\section{Offset change from displacing an interfacial ion plane}

At a semiconductor--oxide interface the band offsets contain an electrostatic part, the difference between the average potentials of the two solids. Displacing one plane of ions along the interface normal changes this part. For the Ti plane next to the interface in a Si/SrTiO$_3$ stack, the change follows from the areal density of the ions, their Born charge and the electronic permittivity of the oxide.

\subsection{Premises and sign conventions}

The $z$ axis is the interface normal and points from Si into the oxide. The elementary charge is $e>0$, and $\phi$ is the electrostatic potential, averaged over the planes and over the lattice period along $z$. The plane holds $N$ ions per area, which all move together by $u$ along $z$; $u>0$ means motion away from Si. The premises are as follows.

\begin{enumerate}
\item All other ions stay fixed. The electrons remain in their ground state for each $u$, and both solids are insulating, with no free carriers.
\item The displacement field $D$ along $z$ is zero before and after the motion, and the macroscopic field is zero in both solids at the start.
\item The response is linear. The change of electron density caused by moving the plane is confined to its neighbourhood.
\item The ions of the plane respond to $D$ as they do in the bulk oxide. With fixed ions, a macroscopic field $E$ in the bulk oxide adds the force $eZ^*E$ to each such ion. This defines the Born charge $Z^*$, here its component along $z$. The field itself is $E=D/(\varepsilon_0\varepsilon_\infty)$, where $\varepsilon_\infty$ is the relative permittivity with fixed ions.
\end{enumerate}

The potential-energy line-up for an electron is
\begin{equation}
\Lambda=-e\left(\phi_{\mathrm{ox}}-\phi_{\mathrm{Si}}\right),
\end{equation}
with both potentials taken far from the displaced plane. The task is to find $\delta\Lambda=\Lambda(u)-\Lambda(0)$.

\subsection{Step 1: the work done on the stack}

Place the stack between two fixed plates, separated from it by vacuum gaps. The plate on the Si side carries the charge $+\sigma$ per area, the plate on the oxide side $-\sigma$. Gauss's law then gives $D=\sigma$ throughout the stack, because the stack contains no free charge. Let
\begin{equation}
V=\phi_{\mathrm{left}}-\phi_{\mathrm{right}}
\end{equation}
be the potential difference between the plates, with the Si side on the left.

The energy $W(u,\sigma)$ per area can change in two ways. Carrying a charge $d\sigma$ per area from the right plate to the left plate takes the work $V\,d\sigma$. Moving the ion plane quasi-statically by $du$ takes the work $-NF\,du$, where $F$ is the force that the system exerts on each ion along $z$. Hence
\begin{equation}
dW=V\,d\sigma-NF\,du .
\end{equation}

The electrons are in their ground state at each pair $(u,\sigma)$, so $W$ is a function of these two variables. Its mixed second derivatives are equal, which gives
\begin{equation}
\left(\frac{\partial V}{\partial u}\right)_{\sigma}
=-N\left(\frac{\partial F}{\partial\sigma}\right)_{u}.
\end{equation}
The potential change due to a displacement is thereby expressed through the force due to a field.

\subsection{Step 2: the force due to the field}

By premise 4 and $D=\sigma$, the force on an ion at small $u$ is
\begin{equation}
F(u,\sigma)=F(u,0)+eZ^*\frac{\sigma}{\varepsilon_0\varepsilon_\infty}.
\end{equation}
The term $F(u,0)$ contains the restoring force and any force present at the start. It does not depend on $\sigma$ and drops out of the derivative:
\begin{equation}
\left(\frac{\partial F}{\partial\sigma}\right)_{u}
=\frac{eZ^*}{\varepsilon_0\varepsilon_\infty}.
\end{equation}
Inserting this into the relation of step 1 and integrating from zero to $u$ at $\sigma=0$ gives
\begin{equation}
V(u,0)-V(0,0)=-\frac{eNZ^*u}{\varepsilon_0\varepsilon_\infty}.
\end{equation}

\subsection{Step 3: from the plates to the line-up}

At $\sigma=0$ the displacement field vanishes. Far from the moved plane the electron density is unchanged by premise 3, and the macroscopic field remains zero. The potential on each side can therefore change by a constant alone. This constant is shared by the solid, its outer surface, the vacuum gap and the plate on that side. The change of $\phi_{\mathrm{right}}-\phi_{\mathrm{left}}$ is thus the change of $\phi_{\mathrm{ox}}-\phi_{\mathrm{Si}}$:
\begin{equation}
\delta\left(\phi_{\mathrm{ox}}-\phi_{\mathrm{Si}}\right)
=\frac{eNZ^*u}{\varepsilon_0\varepsilon_\infty}.
\end{equation}
Multiplication by $-e$ gives the result
\begin{equation}
\boxed{\;\delta\Lambda=-\frac{e^2NZ^*u}{\varepsilon_0\varepsilon_\infty}\;}
\end{equation}
with magnitude $e^2N|Z^*u|/(\varepsilon_0\varepsilon_\infty)$.

\subsection{Step 4: the band offsets}

Far from the plane, the ion positions and the electron density of each solid are unchanged. The band edges therefore keep their distances from the average potential energy of their own solid. Define the offsets as
\begin{equation}
\Delta E_c=E_c^{\mathrm{ox}}-E_c^{\mathrm{Si}},\qquad
\Delta E_v=E_v^{\mathrm{Si}}-E_v^{\mathrm{ox}} .
\end{equation}
Both oxide band edges shift by $\delta\Lambda$ relative to those of Si, so that
\begin{equation}
\delta(\Delta E_c)=\delta\Lambda,\qquad
\delta(\Delta E_v)=-\delta\Lambda .
\end{equation}
For $Z^*>0$, motion of the plane away from Si lowers the conduction-band offset and raises the valence-band offset by the same amount. Their sum, the difference of the two band gaps, is unchanged.

\subsection{Interpretation as a sheet dipole}

Let $\Delta\rho(z)$ be the change of total charge density, ions and electrons together, averaged over the planes. It has zero net charge, and the field change vanishes on both sides. Gauss's law reads $d(\delta E)/dz=\Delta\rho/\varepsilon_0$. Integration by parts then gives the potential rise across the plane,
\begin{equation}
-\int\delta E\,dz=\frac{1}{\varepsilon_0}\int z\,\Delta\rho(z)\,dz .
\end{equation}
Comparison with step 3 shows that the dipole per area is
\begin{equation}
\int z\,\Delta\rho(z)\,dz=eN\frac{Z^*}{\varepsilon_\infty}\,u .
\end{equation}
At zero displacement field each ion thus acts with the charge number $Z^*/\varepsilon_\infty$. The division by $\varepsilon_\infty$ accounts for the electrons, which respond to the field that the displacement creates.

\subsection{Check by superposition}

The same result follows from the polarization. Consider a region of $M$ cells in the bulk oxide, each of length $d$ along $z$ and each with one such plane, and displace all $M$ planes by $u$ at $D=0$.

The Born charge also gives the polarization caused by the displacement. For a uniformly displaced bulk crystal, let $g(u,E)$ be the electric enthalpy per volume, with
\begin{equation}
dg=-\frac{N}{d}F\,du-P\,dE .
\end{equation}
Equality of its mixed derivatives gives $\partial P/\partial u=(N/d)\,\partial F/\partial E=eNZ^*/d$ at constant field. The change of polarization inside the region is therefore
\begin{equation}
P=\frac{eNZ^*u}{d}+\varepsilon_0(\varepsilon_\infty-1)E .
\end{equation}
The condition $D=\varepsilon_0E+P=0$ yields
\begin{equation}
E=-\frac{eNZ^*u}{d\,\varepsilon_0\varepsilon_\infty}.
\end{equation}

The potential rises by $-Ed=eNZ^*u/(\varepsilon_0\varepsilon_\infty)$ per cell. The two ends of the region add a contribution $c$ that does not depend on $M$ once the region is long. By linearity, the total rise is also $M$ times the rise $s$ due to a single plane:
\begin{equation}
Ms=M\frac{eNZ^*u}{\varepsilon_0\varepsilon_\infty}+c .
\end{equation}
Dividing by $M$ and letting $M\to\infty$ gives $s=eNZ^*u/(\varepsilon_0\varepsilon_\infty)$, in agreement with step 3. Premise 4 carries this value over to the interfacial plane.

\subsection{Numerical illustration: a Ti plane in Si/SrTiO$_3$}

Take a model stack with a (001) interface, in which the oxide has its cubic bulk lattice constant $a=3.905$~\AA\ (compiled value, Zhang 2017). A TiO$_2$ plane holds one Ti ion per area $a^2$, so
\begin{equation}
N=\frac{1}{a^2}=6.56\ \mathrm{nm^{-2}} .
\end{equation}
The electronic permittivity is $\varepsilon_\infty=5.2$ (compiled value, Pishtshev 2010). The Born charge of Ti is an assumed parameter, $Z^*=7$. At zero displacement field each Ti ion then acts with the charge number $Z^*/\varepsilon_\infty=1.35$.

Let the Ti plane move by $u=0.02$~\AA\ away from Si, with all other ions fixed. The line-up changes by
\begin{equation}
\delta\Lambda=-\frac{e^2NZ^*u}{\varepsilon_0\varepsilon_\infty}
=-0.319\ \mathrm{eV}.
\end{equation}
In this model the conduction-band offset falls by 0.319~eV and the valence-band offset rises by the same amount. Conversely, to keep the magnitude of the offset change within 50~meV, the displacement of the plane must stay within
\begin{equation}
|u|=\frac{\varepsilon_0\varepsilon_\infty\,|\delta\Lambda|}{e^2NZ^*}
=0.00313\ \text{\AA}.
\end{equation}
Both results are proportional or inversely proportional to the assumed $Z^*$ and belong to the model stack.

How strongly does the permitted displacement depend on the assumed Born charge? The figure shows $|\delta\Lambda|$ against $|u|$ for three values of $Z^*$, with $a=3.905$~\AA\ and $\varepsilon_\infty=5.2$ held fixed, and a horizontal line at the tolerance of 50~meV. The line is reached at 0.00438~\AA\ for $Z^*=5$ and already at 0.00243~\AA\ for $Z^*=9$.

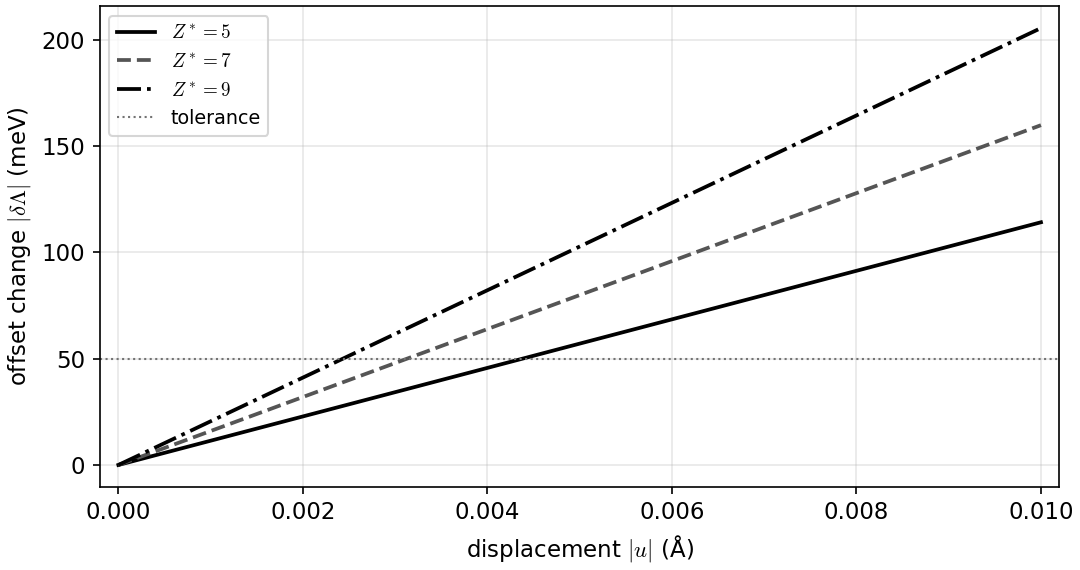

